\section*{Thermal and disorder damping of the RKKY coupling}

Two local moments in a metal are coupled through the conduction electrons. This guide derives how temperature and elastic disorder change that coupling at large separation $R$. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The electrons are independent, fill three-dimensional space and have energy $E=\frac12\hbar^2k^2/m$ with twofold spin degeneracy. The Fermi wavevector is $k_F$, the Fermi energy $E_F$, and $v_F=\hbar k_F/m$. The chemical potential is held at $E_F\gg k_BT$, and $f(E)$ is the Fermi function.
\item The moments are static classical vectors $\mathbf S_1,\mathbf S_2$, at distance $R$ with $k_FR\gg1$. Each acts on the electron spin $\mathbf s=\boldsymbol\sigma/2$ through $V_i=J\,\mathbf s\cdot\mathbf S_i\,\delta(\mathbf r-\mathbf R_i)$. We work to second order in $J$, which has the dimension energy times volume.
\item Disorder is a static, spin-independent Gaussian potential with $\langle U(\mathbf r)U(\mathbf r')\rangle=\gamma\,\delta(\mathbf r-\mathbf r')$. The scattering time is $\tau$, the mean free path is $l=v_F\tau$, and we keep the leading order in $1/(k_Fl)$ at fixed $R/l$.
\item The coupling $K$ is defined by the energy $-K\,\mathbf S_1\cdot\mathbf S_2$, so $K>0$ favours parallel moments.
\end{itemize}

\subsection*{2. The coupling as an energy integral}

Let $G$ be the retarded Green function without moments. For independent electrons the change of the grand potential due to $V=V_1+V_2$ is
\begin{equation}
\delta\Omega=\frac1\pi\int dE\,f(E)\,\mathrm{Im}\,\mathrm{Tr}\ln(1-GV).
\end{equation}
The second-order term of the logarithm is $-GVGV/2$. Its two cross terms between the moments are equal by cyclicity of the trace. The spin trace is $\mathrm{tr}[(\mathbf s\cdot\mathbf S_1)(\mathbf s\cdot\mathbf S_2)]=\mathbf S_1\cdot\mathbf S_2/2$. A spin-independent real potential gives the reciprocity $G(\mathbf R_1,\mathbf R_2)=G(\mathbf R_2,\mathbf R_1)$, and therefore
\begin{equation}
K=\frac{J^2}{2\pi}\int dE\,f(E)\,\mathrm{Im}\,[G(R,E)^2].
\label{eq:K}
\end{equation}

\textbf{Predict.} The clean Green function oscillates as $e^{ikR}$. At what wavevector does $K$ oscillate?

\textbf{Answer.} At $2k_F$, because $G$ enters squared and the Fermi function ends the integral at $k_F$. In detail,
\begin{equation}
G(R,E)=-\frac{m}{2\pi\hbar^2R}\,e^{ikR},\qquad dE=\frac{\hbar^2k}{m}\,dk .
\end{equation}
For $E<0$ this $G$ is real and adds nothing. At $T=0$ the remaining integral is
\begin{equation}
\int_0^{k_F}k\sin(2kR)\,dk=\frac{\sin(2k_FR)-2k_FR\cos(2k_FR)}{4R^2}.
\end{equation}
For $k_FR\gg1$ the cosine term dominates, so that
\begin{equation}
K_0(R)=-A(R)\cos(2k_FR),\qquad A(R)=\frac{J^2mk_F}{16\pi^3\hbar^2R^3}.
\label{eq:A}
\end{equation}

\subsection*{3. Temperature without disorder}

Integrating \eqref{eq:K} by parts turns the finite-temperature coupling into an average of zero-temperature couplings, each with its Fermi level at $E$ and with weight $-f'(E)$. Put $E=E_F+\xi$ and expand the phase:
\begin{equation}
2k(E)R\simeq2k_FR+\frac{2R\,\xi}{\hbar v_F}.
\end{equation}
The next term of the phase is dropped, which requires $k_FR\,(\pi k_BT/E_F)^2\ll1$. The slow change of $A$ with $E$ is dropped because $k_BT\ll E_F$.

\textbf{Predict.} Waves whose phases are spread over a thermal window are averaged. Does the damping at large $R$ follow a power law or an exponential?

\textbf{Answer.} An exponential, set by the pole of $-f'$ nearest the real axis. With $u=\xi/k_BT$ we need
\begin{equation}
I(\alpha)=\int_{-\infty}^{\infty}\frac{e^{i\alpha u}}{4\cosh^2(u/2)}\,du .
\end{equation}
Close the contour along the line $u+2\pi i$, where the integrand is $e^{-2\pi\alpha}$ times its value on the real axis. The rectangle encloses a double pole at $u=i\pi$. Near it, $4\cosh^2(u/2)\simeq-(u-i\pi)^2$ with no cubic term, so the residue is $-i\alpha e^{-\pi\alpha}$. Hence $(1-e^{-2\pi\alpha})I=2\pi\alpha e^{-\pi\alpha}$, or
\begin{equation}
I(\alpha)=\frac{\pi\alpha}{\sinh\pi\alpha}.
\label{eq:I}
\end{equation}
Here $\alpha=2Rk_BT/(\hbar v_F)$. The imaginary part of the average vanishes by symmetry, and
\begin{equation}
K(R,T)=K_0(R)\,\frac{R/L}{\sinh(R/L)},\qquad L=\frac{\hbar v_F}{2\pi k_BT}.
\label{eq:thermal}
\end{equation}
For $R\gg L$ the factor becomes $2(R/L)e^{-R/L}$.

\subsection*{4. The average coupling with disorder}

In the Born approximation $\hbar/\tau=2\pi\nu\gamma$, with the density of states per spin $\nu=mk_F/(2\pi^2\hbar^2)$. This gives $\gamma=\pi\hbar^4/(m^2l)$. The averaged Green function follows from $E\to E+i\hbar/2\tau$, so $k\to k+i/2l$ and
\begin{equation}
\bar G(R,E)=-\frac{m}{2\pi\hbar^2R}\,e^{ikR-R/2l}.
\label{eq:Gbar}
\end{equation}

We need $\langle G^2\rangle$, not yet $\bar G^2$. The difference comes from scattering events shared by the two Green functions. Each shared event multiplies the Fourier transform by
\begin{equation}
\gamma\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}\,\bar G(r)^2
=\frac1{ql}\arctan\frac{ql}{1-2ik_Fl}.
\end{equation}
This factor vanishes for $k_Fl\to\infty$ at every fixed $q/k_F$. At $q=2k_F$ it equals $i\ln(1-4ik_Fl)/(4k_Fl)$, which vanishes too. At leading order $\langle G^2\rangle=\bar G^2$. The square doubles the exponent in \eqref{eq:Gbar}, and the energy integral proceeds as before:
\begin{equation}
\langle K\rangle=-A(R)\cos(2k_FR)\,e^{-R/l}\,\frac{R/L}{\sinh(R/L)}.
\label{eq:mean}
\end{equation}

\textbf{Predict.} Does the factor $e^{-R/l}$ mean that the coupling in a given sample is that small?

\textbf{Answer.} No. The average adds contributions with random phases. The mean square tells whether the coupling itself is small.

\subsection*{5. Diffusion of the intensity}

Consider the correlation of one retarded Green function with one conjugate,
\begin{equation}
F(R,\omega)=\langle G(R,E+\hbar\omega)\,G^*(R,E)\rangle .
\end{equation}
The fast phases now cancel. A shared scattering event contributes the factor
\begin{equation}
\Lambda(q,\omega)=\frac1l\int_0^\infty dr\,e^{-r/l+i\omega r/v_F}\,\frac{\sin qr}{qr}
=\frac1{ql}\arctan\frac{ql}{1-i\omega\tau}.
\end{equation}
For $ql\ll1$ and $\omega\tau\ll1$ this is $\Lambda\simeq1+i\omega\tau-q^2l^2/3$. At leading order in $1/(k_Fl)$ the repeated shared events form the ladder series $\Lambda/\gamma+\Lambda^2/\gamma+\dots$, whose sum is
\begin{equation}
\hat F(q,\omega)=\frac{\Lambda}{\gamma(1-\Lambda)}
\simeq\frac1{\gamma\tau}\,\frac1{Dq^2-i\omega},\qquad D=\frac{v_Fl}{3}.
\end{equation}
Since $1/(\gamma\tau)=mk_F/(\pi\hbar^3)$, the inverse Fourier transform for $R\gg l$ is
\begin{equation}
F(R,\omega)=\frac{mk_F}{\pi\hbar^3}\,\frac{e^{-R\sqrt{-i\omega/D}}}{4\pi DR}.
\label{eq:F}
\end{equation}
No factor $e^{-R/l}$ is left: scattering redirects the intensity without removing it.

\subsection*{6. The mean-square coupling}

Squaring \eqref{eq:K} requires $\langle\mathrm{Im}\,G(E)^2\,\mathrm{Im}\,G(E')^2\rangle$. Use $\mathrm{Im}\,a\,\mathrm{Im}\,b=\frac12\mathrm{Re}(ab^*-ab)$. The term $ab$ contains retarded functions alone, has no diffusive ladder and is dropped for $R\gg l$.

\textbf{Predict.} In how many ways can the two factors $G(E)$ be paired with the two factors $G^*(E')$?

\textbf{Answer.} In two ways. For $R\gg l$ we take $G$ as a sum over many scattering paths with random phases, hence as a complex Gaussian variable at leading order in $1/(k_Fl)$. Then $\langle G^2G'^{*2}\rangle=2F^2$. The 2 cancels the $\frac12$:
\begin{equation}
\langle K^2\rangle=\Big(\frac{J^2}{2\pi}\Big)^2\!\int\!\!\int dE\,dE'\,f(E)f(E')\,
\mathrm{Re}\,F\Big(R,\frac{E-E'}{\hbar}\Big)^2 .
\label{eq:K2}
\end{equation}

The exponential in $F^2$ can be written as a distribution of total path times $t$:
\begin{equation}
e^{-2R\sqrt{-i\omega/D}}=\int_0^\infty dt\,p(t)\,e^{i\omega t},\qquad
p(t)=\frac{R}{\sqrt{\pi D}}\,t^{-3/2}e^{-R^2/(Dt)} .
\label{eq:p}
\end{equation}
To verify this, set $s=-i\omega R^2/D$ and $y=R^2/(Dt)$. The right side becomes $\pi^{-1/2}\int_0^\infty y^{-1/2}e^{-y-s/y}dy$. For $s>0$, the substitution $y=w^2$ and completion of the square give $2\pi^{-1/2}e^{-2\sqrt s}\int_0^\infty e^{-(w-\sqrt s/w)^2}dw$. By the Cauchy--Schl\"omilch theorem the last integral is $\sqrt\pi/2$, which leaves $e^{-2\sqrt s}$. Analytic continuation extends the identity to $s=-i\omega R^2/D$.

For one path time, the double energy integral is the squared modulus of a single integral. We integrate that one by parts and take as a premise that the band bottom adds no term of the same order, as in the clean case. With \eqref{eq:I},
\begin{equation}
\Big|\int dE\,f(E)\,e^{iEt/\hbar}\Big|^2=\frac{\hbar^2}{t^2}\Big(\frac{x}{\sinh x}\Big)^2,\qquad
x=\frac{\pi k_BT\,t}{\hbar}.
\end{equation}
The ballistic time $t=2R/v_F$ would return $x=R/L$. Diffusive paths take longer, and their natural length is
\begin{equation}
L_T=\sqrt{\hbar D/k_BT}.
\end{equation}

\textbf{Predict.} At $T=0$ the average of $1/t^2$ scales as $D^2/R^4$, while $F^2$ supplies $1/(D^2R^2)$. What happens to the mean free path?

\textbf{Answer.} It drops out. With $y=R^2/(Dt)$,
\begin{equation}
\int_0^\infty\frac{p(t)}{t^2}\,dt=\frac{D^2}{R^4\sqrt\pi}\int_0^\infty y^{3/2}e^{-y}\,dy=\frac{3D^2}{4R^4}.
\end{equation}
Inserting this in \eqref{eq:K2} gives, at $T=0$,
\begin{equation}
\langle K^2\rangle=\frac{J^4}{4\pi^2}\,\frac{m^2k_F^2}{\pi^2\hbar^6}\,\frac{\hbar^2}{16\pi^2D^2R^2}\,\frac{3D^2}{4R^4}
=3\,[A(R)]^2 .
\end{equation}
At finite temperature the thermal factor stays under the integral:
\begin{equation}
K_{\rm rms}=A(R)\sqrt{3\Theta},\qquad
\Theta=\frac4{3\sqrt\pi}\int_0^\infty dy\,y^{3/2}e^{-y}\Big(\frac{x}{\sinh x}\Big)^2,\quad
x=\frac{\pi R^2}{L_T^2\,y}.
\label{eq:rms}
\end{equation}
The squared factor lies between 0 and 1 and tends to 1 at every $y>0$ when $R/L_T\to0$. By dominated convergence $\Theta\to1$. Therefore
\begin{equation}
K_{\rm rms}\simeq A(R)\sqrt{3}\propto R^{-3}\qquad(l\ll R\ll L_T).
\end{equation}
The average is damped by $e^{-R/l}$, while the root-mean-square coupling keeps the clean power law.

\subsection*{7. Illustration: a model amorphous Gd--Si film}

Treat a metallic amorphous Gd--Si film, thick compared with $R$, as the three-dimensional model above. The assumed parameters are $k_F=$ 12 nm$^{-1}$, $m$ equal to the free-electron mass, $l=$ 1 nm and $J=$ 5 meV\,nm$^3$. Take two moments at $R=$ 6 nm and $T=$ 2 K.

\textbf{Predict.} Which is larger here, the average coupling or its root-mean-square value?

\textbf{Answer.} First find the lengths. The Fermi velocity gives $L=$ 844 nm, and the diffusion constant $D=$ 4.63 cm$^2$/s gives $L_T=$ 42.1 nm. Thus $l<R<L_T$, with $R/l=$ 6.00 and $R/L_T=$ 0.143. The disorder parameter is $k_Fl=$ 12.0.

The clean amplitude from \eqref{eq:A} is $A=$ 36.7 neV. The thermal factor in \eqref{eq:thermal} is 0.999992, and the disorder factor $e^{-R/l}$ is 0.00248. The oscillating average \eqref{eq:mean} then has the amplitude 0.0911 neV.

Equation \eqref{eq:rms} gives $\Theta=$ 0.9986 and $K_{\rm rms}=$ 63.6 neV. In this model the root-mean-square coupling exceeds the amplitude of the average by a factor of 698.

How do the root-mean-square coupling and the average part as the moments move apart? The plot shows $K_{\rm rms}$, the clean amplitude $A$ and the amplitude of $\langle K\rangle$ against $R$, with $T=$ 2 K, $l=$ 1 nm, $k_F=$ 12 nm$^{-1}$ and $J=$ 5 meV\,nm$^3$ held fixed. On the logarithmic axes $K_{\rm rms}$ runs almost parallel to the straight line of $A\propto R^{-3}$, while the average bends down ever more steeply.

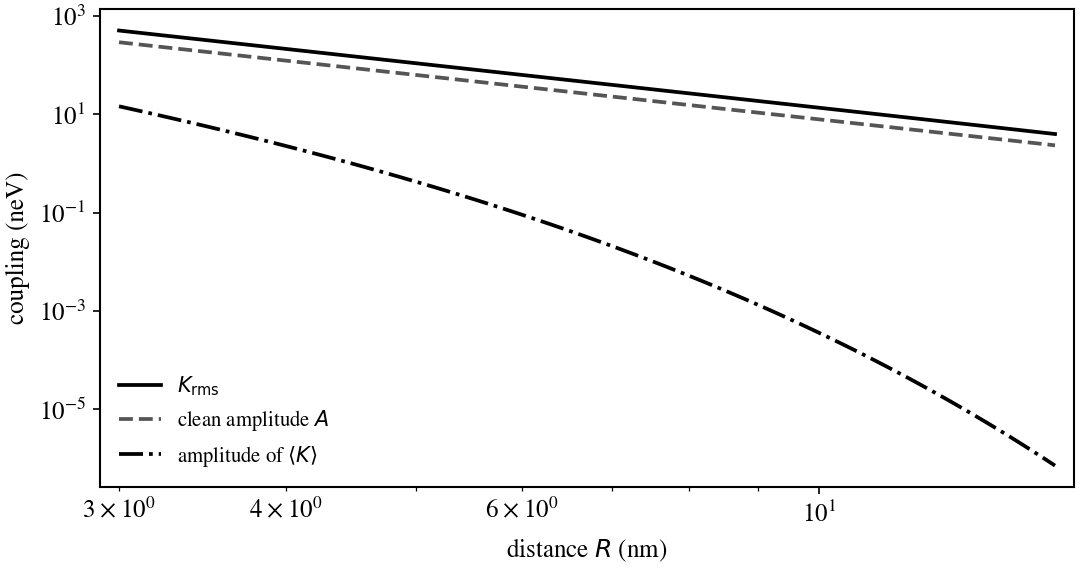

